Where does the Feynman-Hibbs effective potential come from, and in what sense is it a bound?

I want to put quantum effects into the second virial coefficient of H₂ gas at 77 K by replacing the Lennard-Jones pair potential V(r) with

V + (βħ²/(24μ))(V″ + (2/r)V′) + (β²ħ⁴/(1152μ²))(V⁗ + (4/r)V‴) + …

and then using the classical formula. How does this follow from the path integral? Where do the 24 and the 1152 come from, and why the reduced mass? The potential is supposed to be a Gaussian average of V that gives an upper bound on the free energy, but the Gaussian average of r⁻¹² looks divergent to me. What is actually bounded, and what number comes out?

Answer

The bound belongs to the full Gaussian average, and your series is the expansion of that average in powers of ħ². The average does diverge for the Lennard-Jones potential, so the core has to be made finite before the bound says anything. Once that is done, the quantum virial coefficient lies between two classical integrals.

1. Premises and conventions

(a) There are N point particles of mass m in three dimensions, with Hamiltonian H = Σ p²/(2m) + U(x). The symbol x collects all 3N coordinates, and β = 1/(k_B T).

(b) The particles obey Boltzmann statistics, so exchange is left out. I take Z = Tr exp(−βH) for labelled particles and F = −(1/β) ln Z. A factor 1/N! would add the same constant to every free energy below, so I omit it.

(c) U is continuous and bounded below. It grows fast enough at large distances for exp(−βU) to be integrable, and slowly enough for its Gaussian averages to be finite. For the gas, the confinement is replaced by a volume Ω that tends to infinity.

For any potential w, define the classical partition function and free energy by

Z_cl[w] = λ^(−3N) ∫ dX exp(−βw(X)),   F_cl[w] = −(1/β) ln Z_cl[w],   (1)

where λ = √(2πβħ²/m) is the thermal wavelength.

The inequality behind all the bounds is Jensen's. For a real random variable y with finite mean,

⟨exp(−y)⟩ ≥ exp(−⟨y⟩).   (2)

To prove it, note that the exponential lies above its tangent at any point y₀, so exp(−y) ≥ exp(−y₀)[1 − (y − y₀)]. Choose y₀ = ⟨y⟩ and average; the linear term drops out.

2. Separate the centroid from the shape of the path

Write imaginary time as τ = βħt, with t running from 0 to 1. Under premise (c), the Feynman-Kac formula gives Z as an integral over closed paths:

Z = ∮ Dx exp(−S₀ − βU_av),   (3)

S₀ = (m/(2βħ²)) ∫₀¹ |dx/dt|² dt,   U_av = ∫₀¹ U(x(t)) dt.

The measure is normalised so that, for U = 0, the loops starting at a given point have total weight λ^(−3N), the diagonal element of the free density matrix.

Define the centroid X = ∫₀¹ x(t) dt and write x(t) = X + u(t). The shape u(t) is periodic and has zero time average, so its Fourier series has no constant term:

u(t) = √2 Σₙ [ξₙ cos(2πnt) + ηₙ sin(2πnt)],   n = 1, 2, …   (4)

The functions √2 cos(2πnt) and √2 sin(2πnt) are orthonormal on the unit interval. Inserting (4) into S₀ therefore gives

S₀ = (m/(2βħ²)) Σₙ (2πn)² (|ξₙ|² + |ηₙ|²).

This does not contain X, and it is a sum of squares. Under the weight exp(−S₀), the Cartesian components of all the ξₙ and ηₙ are independent Gaussian variables with mean zero and variance

cₙ = βħ²/(4π²n²m).   (5)

From here on, ⟨…⟩ without a subscript means the average over these variables. At fixed shape, changing the integration variable from the starting point x(0) to X = x(0) − u(0) is a translation with unit Jacobian. Equation (3) becomes

Z = λ^(−3N) ∫ dX ⟨exp(−βU_av)⟩ = Z_cl[W],   (6)

where the centroid potential W is defined by exp(−βW(X)) = ⟨exp(−βU_av)⟩. The quantum problem now has the classical form (1), and the remaining task is to estimate W.

3. The width of a free loop

At fixed t, each component of u(t) is a sum of independent Gaussian variables and is therefore Gaussian. Different components are independent. Since cos² + sin² = 1, the variance is the same at every t:

a² = 2 Σₙ cₙ = (βħ²/(2π²m)) Σₙ 1/n² = βħ²/(12m),   (7)

using Σₙ 1/n² = π²/6. This is the origin of the 12, and through it of the 24 and the 1152.

Because the distribution of u(t) does not depend on t, the time integral in ⟨U_av⟩ has a constant integrand, and

⟨U_av⟩ = (2πa²)^(−3N/2) ∫ du U(X + u) exp(−|u|²/(2a²)) ≡ U_FH(X).   (8)

This defines the Feynman-Hibbs potential: U smeared by a Gaussian of variance βħ²/(12m) in each Cartesian direction.

4. The upper bound

Apply (2) at fixed X with y = βU_av. It gives exp(−βW(X)) ≥ exp(−βU_FH(X)), that is, W ≤ U_FH at every X. Integrating over X gives Z ≥ Z_cl[U_FH]. Since −ln is a decreasing function,

F ≤ F_cl[U_FH].   (9)

No expansion in ħ was made, so (9) holds at every temperature under premises (a) to (c).

To see the variational content, take the trial action S₀ + βw(X): a free particle at fixed centroid, plus an arbitrary function w of the centroid. Its partition function is Z_cl[w]. In its average ⟨…⟩_w, the centroid has weight exp(−βw) and the shape is distributed as before, independently of X. Then

Z/Z_cl[w] = ⟨exp(−β(U_av − w))⟩_w.

Use (2), and carry out the shape average with (8):

F ≤ F_cl[w] + ⟨U_FH − w⟩_w.   (10)

Now apply (2) to the ratio Z_cl[U_FH]/Z_cl[w] = ⟨exp(−β(U_FH − w))⟩_w. This shows that the right side of (10) is at least F_cl[U_FH], and it takes that value for w = U_FH. So (9) is the lowest bound that this family of trial actions can give.

5. A lower bound

Apply (2) to the time average along a single path instead:

exp(−βU_av) ≤ ∫₀¹ exp(−βU(X + u(t))) dt.

Integrate over X at fixed shape and fixed t. The shift by u(t) disappears on translating X, and what remains is the classical configuration integral. Averaging over shapes gives Z ≤ Z_cl[U]. Together with (9),

F_cl[U] ≤ F ≤ F_cl[U_FH].   (11)

6. Pair potentials, and your series

Let the interaction be a sum of central pair potentials V(r). The average (8) is linear in U, so each pair can be smeared separately. The separation of particles 1 and 2 fluctuates by u₁ − u₂, where u₁ and u₂ are their shapes. These are independent, so the variances add. Each component of u₁ − u₂ has variance

s² = (βħ²/12)(1/m + 1/m) = βħ²/(12μ),   μ = m/2.   (12)

The same addition holds mode by mode in (5), so the relative coordinate behaves as one particle of the reduced mass μ. The smeared pair potential is

V_FH(r) = (2πs²)^(−3/2) ∫ d³ρ V(ρ) exp(−d²/(2s²)),   (13)

where d² = r² + ρ² − 2rρ cos γ and γ is the angle between the vectors r and ρ. The integral of the Gaussian over the directions of ρ is

(2πs²/(rρ)) [exp(−(r − ρ)²/(2s²)) − exp(−(r + ρ)²/(2s²))].

Introduce the odd function f(y) = y V(|y|). With y = ρ in the first exponential and y = −ρ in the second, the two terms join into one integral over the whole y axis. Setting y = r + sz gives

r V_FH(r) = (2π)^(−1/2) ∫ f(r + sz) exp(−z²/2) dz,   (14)

with z running from −∞ to ∞.

Suppose V is bounded everywhere and smooth within a distance D of r, with D < r. The part of (14) with |sz| > D is suppressed by the factor exp(−D²/(2s²)), which vanishes faster than any power of s. In the rest, expand f by Taylor's theorem. The odd Gaussian moments vanish, the second is 1 and the fourth is 3. As s → 0,

r V_FH = f + (s²/2) f″ + (3s⁴/24) f⁗ + O(s⁶).

For r > 0 we have f = rV, so f″/r = V″ + (2/r)V′ and f⁗/r = V⁗ + (4/r)V‴. From (12), s²/2 = βħ²/(24μ) and s⁴/8 = β²ħ⁴/(1152μ²). Dividing by r,

V_FH = V + (βħ²/(24μ))(V″ + (2/r)V′) + (β²ħ⁴/(1152μ²))(V⁗ + (4/r)V‴) + O(ħ⁶).   (15)

The two combinations of derivatives are ∇²V and ∇⁴V. The proof of (9) used the whole average (8). A truncation of (15) is a different potential, to which that proof does not apply.

7. What the Jensen step discards

Let U be smooth, with bounded derivatives of second and higher order, and let a → 0 at fixed β. The cumulant expansion of the definition of W reads

W = U_FH − (β/2) Var(U_av) + …,

where Var is the variance over shapes. Expand U_av about X. The term linear in u vanishes because u has zero time average. If K is the matrix of second derivatives of U at X, orthonormality gives the quadratic term as

(1/2) Σₙ (ξₙ·Kξₙ + ηₙ·Kηₙ).

Use axes in which K is diagonal. A Gaussian variable ξ of variance c has Var(ξ²) = 2c², so an eigenvalue κ contributes κ²cₙ²/2 from ξₙ and the same from ηₙ. The variance of the quadratic term is thus tr(K²) Σₙ cₙ². With Σₙ 1/n⁴ = π⁴/90, equations (5) and (7) give Σₙ cₙ² = a⁴/10.

The covariance of the quadratic and cubic terms vanishes, because it is odd in u. All other contributions, including the higher cumulants, are of order a⁶ or higher. Hence

W = U_FH − (βa⁴/20) tr(K²) + O(a⁶).   (16)

For an isolated pair, a becomes s, and K has the eigenvalues V″, V′/r and V′/r. Then

W = V_FH − (β³ħ⁴/(2880μ²))(V″² + (2/r²)V′²) + O(ħ⁶).   (17)

So V_FH reproduces the centroid potential through order ħ². At order ħ⁴ it omits a term that cannot be positive, in agreement with W ≤ V_FH. That term has the same order in ħ as the last term written out in (15).

The one-dimensional oscillator U = mω²x²/2 checks these factors. Put θ = βħω/2. Each of ξₙ and ηₙ contributes a factor (1 + βmω²cₙ)^(−1/2) to exp(−βW), and βmω²cₙ = θ²/(π²n²). Euler's product for sinh gives

β(W − U) = Σₙ ln(1 + θ²/(π²n²)) = ln(sinh θ/θ) = θ²/6 − θ⁴/180 + …

The first term equals βmω²a²/2, which is β(U_FH − U). The second is the correction in (16). Since Z_cl[U] = 1/(2θ), equation (6) gives Z = 1/(2 sinh θ), which is the sum over the levels ħω(n + 1/2), n = 0, 1, ….

8. The second virial coefficient

Define the molar coefficient B by pv/(RT) = 1 + B/v + …, where p is the pressure, v the molar volume and R the gas constant. Take V continuous, bounded and absolutely integrable over space. With Z₁ and Z₂ the partition functions of one and two labelled particles, the cluster expansion gives

B = −(N_A Ω/2)(Z₂/Z₁² − 1),   Ω → ∞,

where N_A is the Avogadro constant. Here Z₁ = Ω/λ³. In Z₂, use (6); the mean position of the two centroids integrates to Ω. What remains is an integral over their separation r:

B = (N_A/2) ∫ d³r [1 − ⟨exp(−βV_av)⟩],   (18)

where V_av is the time average of V(|r + u₁(t) − u₂(t)|).

By section 4, the integrand is at most 1 − exp(−βV_FH(r)). By section 5, it is at least the average over time and shapes of 1 − exp(−βV) at the displaced separation. That function is absolutely integrable, so the displacement again drops out of the integral over r. Therefore

B_cl[V] ≤ B ≤ B_cl[V_FH],   (19)

B_cl[w] = 2πN_A ∫₀^∞ r² [1 − exp(−βw(r))] dr.

9. H₂ at 77 K

The Lennard-Jones potential is

V_LJ(r) = 4ε[(σ/r)¹² − (σ/r)⁶].

In (13) the Gaussian is positive at ρ = 0 for every r, and the integral of ρ²·ρ⁻¹² diverges at the origin. So V_FH = +∞ at every r, as you suspected, and the upper bound in (19) is empty. The terms of (15) are finite because they are built from derivatives at r and do not sample the origin.

To meet the conditions of section 8, cap the core: set V(r) = V_LJ(r) for r ≥ r_c and V(r) = V_LJ(r_c) for r < r_c. Treat each molecule as a structureless point of mass m = 2.016 amu. Take the assumed model parameters ε/k_B = 37 K, σ = 0.30 nm and r_c = 0.5σ. The results below are those of this model.

The cap stands at βV(r_c) = 7750. Equation (12) gives the smearing width s = 0.0228 nm, or s/σ = 0.0761. By (14), smearing lifts the potential at r = σ, in units of k_B, from zero to 61.8 K. At the Lennard-Jones minimum, r = 2^(1/6)σ, it lifts it from −37 K to −28.4 K.

For the truncated series, apply ∇²r⁻ⁿ = n(n − 1)r⁻ⁿ⁻² once and then again:

∇²V_LJ = (4ε/σ²)[12·11 (σ/r)¹⁴ − 6·5 (σ/r)⁸],

∇⁴V_LJ = (4ε/σ⁴)[14·13·12·11 (σ/r)¹⁶ − 8·7·6·5 (σ/r)¹⁰].

I insert these in (15) for r > r_c and keep the cap value inside. Numerical integration of B_cl[w] then gives:

w = V, the lower bound:   -19.2 cm³/mol
w = series (15) through ħ²:   -12.5 cm³/mol
w = series (15) through ħ⁴:   -10.7 cm³/mol
w = V_FH from (14), the upper bound:   -10.2 cm³/mol

Halving r_c changes the last value by less than one part in 10⁴. Both truncations fall inside the interval, below B_cl[V_FH], so (19) does not make either of them an upper bound. What (19) establishes for the model at 77 K is

-19.2 cm³/mol ≤ B ≤ -10.2 cm³/mol.

The quantum correction to B thus lies between zero and 9.0 cm³/mol, and B is negative.

Compared with the bare potential V, the full average V_FH has its repulsive wall further out and a shallower well, which is why B_cl[V_FH] lies above B_cl[V]. The figure shows both potentials and the two truncations of (15) against r/σ, at T = 77 K and s/σ = 0.0761. The truncations follow V_FH closely beyond the well but fall short of it on the wall: at r = σ, in units of k_B, they give 43.7 K through ħ² and 57.5 K through ħ⁴, against 61.8 K for the full average.

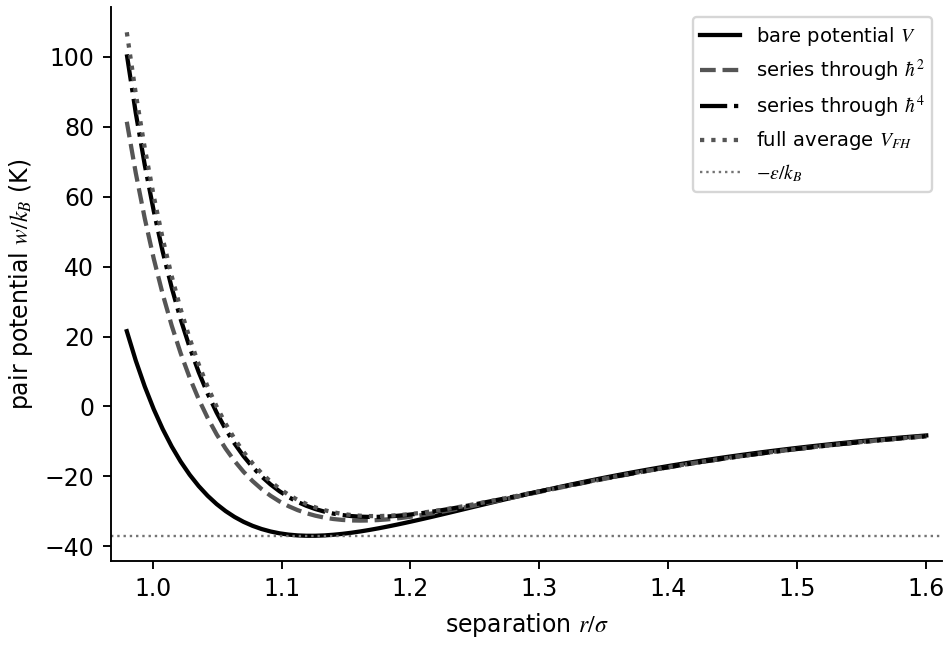

